# Why do four $e/4$ quasiholes have two states, and not three or four?

I am trying to understand the degeneracy of quasiholes in the Moore–Read (Pfaffian) state at $\nu=5/2$. The fusion rule $\sigma\times\sigma=1+\psi$ gives each pair of quasiholes two possible outcomes, so I would expect $2^n$ states for $2n$ quasiholes, hence four states for four of them. When I write down wave functions instead, I get one for each way of splitting four quasiholes into two pairs, hence three. My notes say $2^{n-1}$, hence two.

Which count is right, and where do the others go wrong? What does it mean that a quasihole has "dimension" $\sqrt2$? A concrete case would help, say four quasiholes held on antidots in GaAs.

---

## Answer

There are two states. Your count of four includes both values of the electron parity, whereas a system with a given number of electrons has one of them. Your three wave functions obey one linear relation. I will derive the degeneracy $2^{n-1}$ twice, first from the fusion rules and then from the wave functions.

### 1. Premises

**The system.** Electrons of charge $-e$ move in a plane in a perpendicular field $B$, with magnetic length $\ell=\sqrt{\hbar/eB}$. At $\nu=5/2$ the lowest Landau level is taken to be full for both spins and inert. The remaining $N$ electrons are spin-polarised, half fill the next level, and are assumed to form the Moore–Read liquid.

The liquid contains $2n$ quasiholes, $n\ge1$, pinned at distinct points with complex coordinates $\eta_1,\dots,\eta_{2n}$. I write $\eta_{ab}=\eta_a-\eta_b$. There are no other quasiparticles and no edge excitations. The number $N\ge n$ is fixed, and "electron parity" means $N$ modulo 2.

**Premises for the fusion count.**

**F1.** Apart from its charge, each particle or group of particles carries one of three labels, $1$, $\sigma$ or $\psi$. Labels combine by a commutative and associative product with unit $1$ and with the Ising fusion rules

$$\sigma\times\sigma=1+\psi,\qquad \sigma\times\psi=\sigma,\qquad \psi\times\psi=1. \tag{1}$$

A sum on the right lists the possible outcomes, called channels.

**F2.** Each quasihole carries $\sigma$, each of the $N$ electrons carries $\psi$, and the system as a whole has the label $1$.

**F3.** When particles at fixed positions are fused one at a time in a fixed order, each allowed sequence of intermediate labels stands for one basis state.

**Premises for the wave-function count.** Let $z_i$ be the complex coordinate of electron $i$, with the field direction chosen so that lowest-level wave functions are polynomials in the $z_i$ times a Gaussian. I write the states in lowest-level form,

$$\Psi=f(z_1,\dots,z_N)\prod_{i<j}(z_i-z_j)^2\,\exp\Big(-\sum_i\frac{|z_i|^2}{4\ell^2}\Big), \tag{2}$$

with $f$ antisymmetric. Applying the Landau-level raising operator once to each electron carries $\Psi$ into the half-filled level. That map is linear and one-to-one, so it preserves dimensions and linear relations.

With $P(z)=\prod_{a=1}^{2n}(z-\eta_a)$, the model's space $V_N$ of quasihole states consists of the antisymmetric $f$ that meet three conditions.

**W1.** The product $f\prod_{i<j}(z_i-z_j)$ is a polynomial, so $f$ has at most simple poles where two electrons meet.

**W2.** As one coordinate $z_i$ goes to infinity, $f$ grows no faster than $z_i^{\,n-1}$. This fixes the size of the droplet.

**W3.** When two electrons meet, the residue vanishes at every quasihole and leaves a state of the other electrons. For $N\ge2$,

$$\lim_{z_1\to z}\,(z_1-z)\,f(z_1,z,z_3,\dots,z_N)=P(z)\,\tilde f(z_3,\dots,z_N),\qquad \tilde f\in V_{N-2}. \tag{3}$$

The recursion starts from $V_0$, the constants, and $V_1$, the polynomials of degree at most $n-1$. The model takes the members of $V_N$ as its ground states, all of one energy, so the degeneracy is $\dim V_N$.

**The charge.** By W2, the highest power of $z_i$ allowed in (2) is $2(N-1)+(n-1)=2N-3+n$. The same $N$ electrons therefore spread over $n$ more orbitals than they do without quasiholes. Taking the liquid to be half filled away from the quasiholes, $n/2$ electrons are missing from their neighbourhoods. Shared equally among $2n$ quasiholes, this gives each the charge $+e/4$.

### 2. Counting fusion paths

Let $v_r$ be the column whose three entries count the sequences in which $r$ quasiholes fuse to $1$, $\sigma$ and $\psi$, in that order. By (1), one more $\sigma$ turns $1$ into $\sigma$, turns $\psi$ into $\sigma$, and turns $\sigma$ into either $1$ or $\psi$. Hence

$$v_{r+1}=Tv_r,\qquad T=\begin{pmatrix}0&1&0\\1&0&1\\0&1&0\end{pmatrix},\qquad v_0=\begin{pmatrix}1\\0\\0\end{pmatrix}. \tag{4}$$

The first steps give $v_1=(0,1,0)^{\mathsf T}$, $v_2=(1,0,1)^{\mathsf T}$ and $v_3=(0,2,0)^{\mathsf T}=2v_1$. Applying $T$ repeatedly to the last equality gives $v_{r+2}=2v_r$ for every $r\ge1$. Therefore

$$v_{2n}=2^{n-1}(1,0,1)^{\mathsf T},\qquad v_{2n+1}=2^{n}(0,1,0)^{\mathsf T},$$

or, in the notation of (1),

$$\sigma^{2n}=2^{n-1}\,(1+\psi),\qquad \sigma^{2n+1}=2^n\,\sigma. \tag{5}$$

So $2n$ quasiholes have $2^n$ fusion paths in all, as you expected. Half of them end in $1$ and half in $\psi$.

### 3. Electron parity selects one half

By $\psi\times\psi=1$, the electrons together carry the label $1$ if $N$ is even and $\psi$ if $N$ is odd. By F2, this label and the joint label of the quasiholes must fuse to $1$.

An odd number of quasiholes cannot meet this condition, since its joint label is $\sigma$, and $\sigma\times1=\sigma\times\psi=\sigma$. For an even number, the products $1\times1=\psi\times\psi=1$ and $1\times\psi=\psi$ show that the quasiholes must fuse to $1$ when $N$ is even and to $\psi$ when $N$ is odd. In either case F3 and (5) give the degeneracy

$$\boxed{D_n=2^{n-1}.} \tag{6}$$

Associativity lets us see the same result pair by pair. Group the quasiholes into $n$ pairs, and set $s_k=0$ if pair $k$ fuses to $1$ and $s_k=1$ if it fuses to $\psi$. The condition on the total label reads

$$s_1+s_2+\dots+s_n\equiv N \pmod 2.$$

The first $n-1$ channels are free, and they determine the last. For four quasiholes the two pairs are in the channels $(1,1)$ or $(\psi,\psi)$ when $N$ is even, and in $(1,\psi)$ or $(\psi,1)$ when $N$ is odd. These are your four states, two for each parity.

### 4. The quantum dimension

The quantum dimension $d_\sigma$ is defined as the growth factor of the degeneracy per quasihole:

$$d_\sigma=\lim_{n\to\infty}D_n^{1/(2n)}=\lim_{n\to\infty}2^{(n-1)/(2n)}=\sqrt2. \tag{7}$$

It is also the largest eigenvalue of $T$, because $\det(t-T)=t^3-2t$ has the roots $0$ and $\pm\sqrt2$. The corresponding eigenvector is $(d_1,d_\sigma,d_\psi)=(1,\sqrt2,1)$, and its entries satisfy the rules (1) as ordinary numbers: $d_\sigma^2=1+d_\psi$, $d_\sigma d_\psi=d_\sigma$ and $d_\psi^2=1$.

The meaning of $\sqrt2$ is that two more quasiholes double the number of states. If each quasihole had an internal space of its own, of integer dimension $d$, the count would be $d^{2n}$. For four quasiholes that would require $d^4=2$, which no integer satisfies. The degenerate space thus belongs to the quasiholes jointly.

### 5. The Pfaffian wave functions

Take $N=2m$ even. Split the quasiholes into two groups $X$ and $Y$ of $n$ each, and define

$$K_{X|Y}(z,w)=\prod_{a\in X}(z-\eta_a)\prod_{b\in Y}(w-\eta_b)+(z\leftrightarrow w). \tag{8}$$

This kernel is symmetric in $z$ and $w$, has degree $n$ in each, and is unchanged when $X$ and $Y$ are exchanged. On the diagonal it is the same for every splitting:

$$K_{X|Y}(z,z)=2P(z). \tag{9}$$

Form the antisymmetric matrix $M_{ij}=K_{X|Y}(z_i,z_j)/(z_i-z_j)$, with $M_{ii}=0$, and let $f_{X|Y}=\operatorname{Pf}M$.

To handle the Pfaffian, introduce anticommuting symbols $\theta_1,\dots,\theta_N$, with $\theta_i\theta_j=-\theta_j\theta_i$, and let $[\,\cdots]$ denote the coefficient of $\theta_1\theta_2\cdots\theta_N$. The Pfaffian is defined by

$$\operatorname{Pf}M=\Big[\frac{\omega^m}{m!}\Big],\qquad \omega=\sum_{i<j}M_{ij}\,\theta_i\theta_j. \tag{10}$$

For $N=4$ this is $M_{12}M_{34}-M_{13}M_{24}+M_{14}M_{23}$.

The function $f_{X|Y}$ is antisymmetric, since exchanging $z_i\leftrightarrow z_j$ together with $\theta_i\leftrightarrow\theta_j$ leaves $\omega$ unchanged and reverses the sign of $\theta_1\cdots\theta_N$. Because $\theta_i^2=0$, each term contains each coordinate in a single factor $M_{ij}$. That factor has at most a simple pole and grows no faster than $z_i^{\,n-1}$, so W1 and W2 hold.

The pole at $z_1=z_2$ comes from the terms containing $M_{12}$, which add up to $M_{12}$ times the Pfaffian of the other $N-2$ electrons. With (9),

$$\lim_{z_1\to z}\,(z_1-z)\,f_{X|Y}^{(N)}(z_1,z,z_3,\dots)=2P(z)\,f_{X|Y}^{(N-2)}(z_3,\dots). \tag{11}$$

Starting from $f^{(0)}=1$, induction gives W3. Every splitting therefore yields a member of $V_N$.

### 6. Four quasiholes: one linear relation

For $n=2$ the splittings are your three pairings, $12|34$, $13|24$ and $14|23$. For example,

$$K_{12|34}=(z-\eta_1)(z-\eta_2)(w-\eta_3)(w-\eta_4)+(z\leftrightarrow w).$$

**Step 1: the kernels differ by multiples of $(z-w)^2$.** By (9), the difference of two kernels vanishes at $z=w$, so it is divisible by $z-w$. The difference is symmetric, so the quotient is antisymmetric and is divisible by $z-w$ again. As the kernels have degree 2 in each variable, the remaining factor is a constant.

To find the constants, put $z=\eta_1$ and $w=\eta_2$:

$$K_{12|34}=0,\qquad K_{13|24}=-\eta_{12}^2\,\eta_{14}\eta_{23},\qquad K_{14|23}=-\eta_{12}^2\,\eta_{13}\eta_{24}. \tag{12}$$

At this point $(z-w)^2=\eta_{12}^2$, so for all $z$ and $w$

$$\begin{aligned}K_{13|24}&=K_{12|34}-\eta_{14}\eta_{23}\,(z-w)^2,\\ K_{14|23}&=K_{12|34}-\eta_{13}\eta_{24}\,(z-w)^2.\end{aligned} \tag{13}$$

**Step 2: the Pfaffian is linear in this difference.** After division by $z_i-z_j$, (13) says that the three matrices differ by multiples of the matrix with entries $z_i-z_j$. Define

$$u_k=\sum_i z_i^{\,k}\,\theta_i. \tag{14}$$

The change in $\omega$ is then a multiple of

$$\sum_{i<j}(z_i-z_j)\,\theta_i\theta_j=u_1u_0.$$

The $u_k$ anticommute, so $(u_1u_0)^2=0$. Expressions of even degree in the $\theta_i$ commute, so the binomial theorem applies, and it stops after two terms. With $\omega$ built from the pairing $12|34$ and any number $t$,

$$\Big[\frac{(\omega+t\,u_1u_0)^m}{m!}\Big]=f_{12|34}+t\,Q,\qquad Q=\Big[\frac{u_1u_0\,\omega^{m-1}}{(m-1)!}\Big].$$

Inserting the two values of $t$ given by (13),

$$f_{13|24}=f_{12|34}-\eta_{14}\eta_{23}\,Q,\qquad f_{14|23}=f_{12|34}-\eta_{13}\eta_{24}\,Q. \tag{15}$$

**Step 3: eliminate $Q$.** Multiply the first equation of (15) by $\eta_{13}\eta_{24}$ and the second by $\eta_{14}\eta_{23}$, and subtract. Multiplying out the differences shows that

$$\eta_{13}\eta_{24}-\eta_{14}\eta_{23}=\eta_{12}\eta_{34}.$$

The factor that multiplies $f$ in (2) is common to all three states. For every even $N\ge2$, therefore,

$$\boxed{\eta_{12}\eta_{34}\,\Psi_{12|34}-\eta_{13}\eta_{24}\,\Psi_{13|24}+\eta_{14}\eta_{23}\,\Psi_{14|23}=0.} \tag{16}$$

In terms of the cross-ratio $\lambda$ of the four positions,

$$\Psi_{13|24}=\lambda\,\Psi_{12|34}+(1-\lambda)\,\Psi_{14|23},\qquad \lambda=\frac{\eta_{12}\eta_{34}}{\eta_{13}\eta_{24}}. \tag{17}$$

The coefficients refer to the unnormalised functions defined by (2), (8) and (10).

**Step 4: there is no second relation.** Suppose that $\alpha f_{12|34}+\beta f_{14|23}=0$ for $N$ electrons. Taking the residue (11) gives the same relation, with the same $\alpha$ and $\beta$, for $N-2$ electrons. Repeating this down to two electrons leaves

$$\alpha K_{12|34}(z,w)+\beta K_{14|23}(z,w)=0.$$

At $z=\eta_1$, $w=\eta_2$, (12) turns this into $\beta\,\eta_{12}^2\eta_{13}\eta_{24}=0$. The positions are distinct, so $\beta=0$. Setting $z=w$ then gives $2\alpha P(z)=0$, so $\alpha=0$. The three pairings span a space of dimension two.

### 7. The wave-function count for any $n$

It remains to show that the pairings miss no state of four quasiholes, and that the wave functions reproduce (6) for every $n$ and both parities. Both follow from the linear map $f\mapsto\tilde f$ that (3) defines from $V_N$ to $V_{N-2}$.

**Its null space.** If $\tilde f=0$, then $f$ has no pole at $z_1=z_2$, and by antisymmetry it has none for any other pair. By W1 and W2 it is an antisymmetric polynomial of degree at most $n-1$ in each variable. A basis of these polynomials is given by the Slater determinants made of $N$ different powers from $1,z,\dots,z^{n-1}$. There are $\binom nN$ of them, which is zero for $N>n$.

**Its image.** Fix one splitting and its $\omega$. Choose a subset $S=\{k_1<\dots<k_p\}$ of $\{0,1,\dots,n-1\}$ with $p\le N$ and $N-p=2q$ even, and define

$$f_S^{(N)}=\Big[u_{k_1}\cdots u_{k_p}\,\frac{\omega^q}{q!}\Big]. \tag{18}$$

Here $p$ electrons occupy the powers listed in $S$, and the others are paired. The arguments of section 5 apply unchanged, because each $u_k$ has no pole and has degree at most $n-1$.

For $q=0$, (18) gives the Slater determinants of the null space. For $q\ge1$, the residue of $f_S^{(N)}$ is $2P(z)f_S^{(N-2)}$. The functions (18) form a basis for $N=0$ and $N=1$. If they form a basis of $V_{N-2}$, the residue formula shows that the map is onto, and together with the null space they form a basis of $V_N$. By induction and the rank–nullity theorem,

$$\dim V_N=\dim V_{N-2}+\binom nN,\qquad \dim V_0=1,\qquad \dim V_1=n.$$

For $N\ge n$ the recursion collects all binomial coefficients $\binom np$ whose $p$ has the parity of $N$:

$$\dim V_N=\sum_{p\,\equiv\,N\ (\mathrm{mod}\ 2)}\binom np=\frac{(1+1)^n+(-1)^N(1-1)^n}{2}=2^{n-1}. \tag{19}$$

This agrees with (6). For $n=2$ and even $N$ the dimension is two, so the pairings of section 6 span all of $V_N$. For larger $n$ the number of splittings, $\tfrac12\binom{2n}{n}$, again exceeds the dimension: six quasiholes have 10 splittings in a space of dimension 4, and eight have 35 in a space of dimension 8.

The number of splittings pulls ever further away from the degeneracy $D_n$, whereas the number of fusion paths of both parities stays a factor of two above it. The three counts are plotted on a logarithmic scale against the number of quasiholes $2n$, with curves that interpolate between the even integers. At the marked line they pass through the numbers in your question: four fusion paths, three pairings and two states.

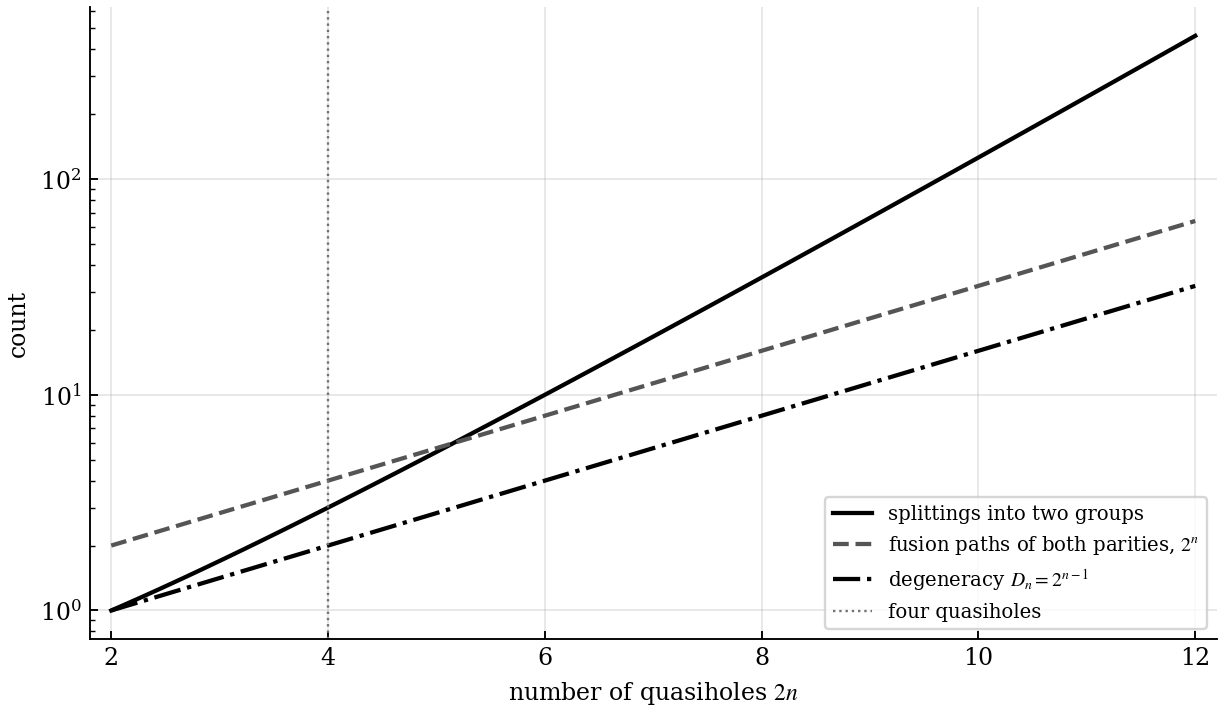

### 8. Four quasiholes on antidots in GaAs

Consider a model GaAs electron layer that satisfies the premises of section 1, with even $N$ and an assumed total sheet density $n_s$ of 3.0 × 10¹¹ cm⁻². The filling $\nu=5/2$ requires the field $B=n_sh/(\nu e)$, which is 4.96 T. The magnetic length is then 11.5 nm.

Four antidots, treated as points, each pin one quasihole of charge $e/4$, or 4.01 × 10⁻²⁰ C. They sit at the corners of a rectangle with assumed sides $a$ = 800 nm and $b$ = 600 nm, that is, 69.5 and 52.1 magnetic lengths. At half filling, this area corresponds to $ab/(4\pi\ell^2)$ = 288 electrons of the partly filled level.

Number the corners in order around the rectangle:

$$\eta_1=0,\qquad \eta_2=a,\qquad \eta_3=a+ib,\qquad \eta_4=ib.$$

Then $\eta_{12}\eta_{34}=-a^2$, $\eta_{14}\eta_{23}=-b^2$ and $\eta_{13}\eta_{24}=-(a^2+b^2)$, so $\lambda=a^2/(a^2+b^2)$. Equation (17) becomes

$$\Psi_{13|24}=0.64\;\Psi_{12|34}+0.36\;\Psi_{14|23}.$$

The pairing along the diagonals is this combination of the two pairings along the sides, whatever the even number of electrons.

For the electrostatic energy, treat the quasiholes as point charges in a uniform medium. For its relative permittivity I take the static dielectric constant of GaAs, $\varepsilon$ = 12.87 (compiled value for 300 K, Rakita 2019). The six pairs of charges lie along two sides of each length and two diagonals, so their mutual energy is

$$U=\frac{(e/4)^2}{4\pi\varepsilon\varepsilon_0}\left(\frac2a+\frac2b+\frac2{\sqrt{a^2+b^2}}\right),$$

which is 0.0548 meV in this model. It is fixed by the charges and positions, which all the states share, so it shifts them equally and preserves the degeneracy.

The four pinned quasiholes thus have $D_2=2$ states, with $\Psi_{12|34}$ and $\Psi_{14|23}$ as a basis. When the two states are equally populated, their entropy is $k_B\ln D_2=k_B\ln2$, or 9.57 × 10⁻²⁴ J/K.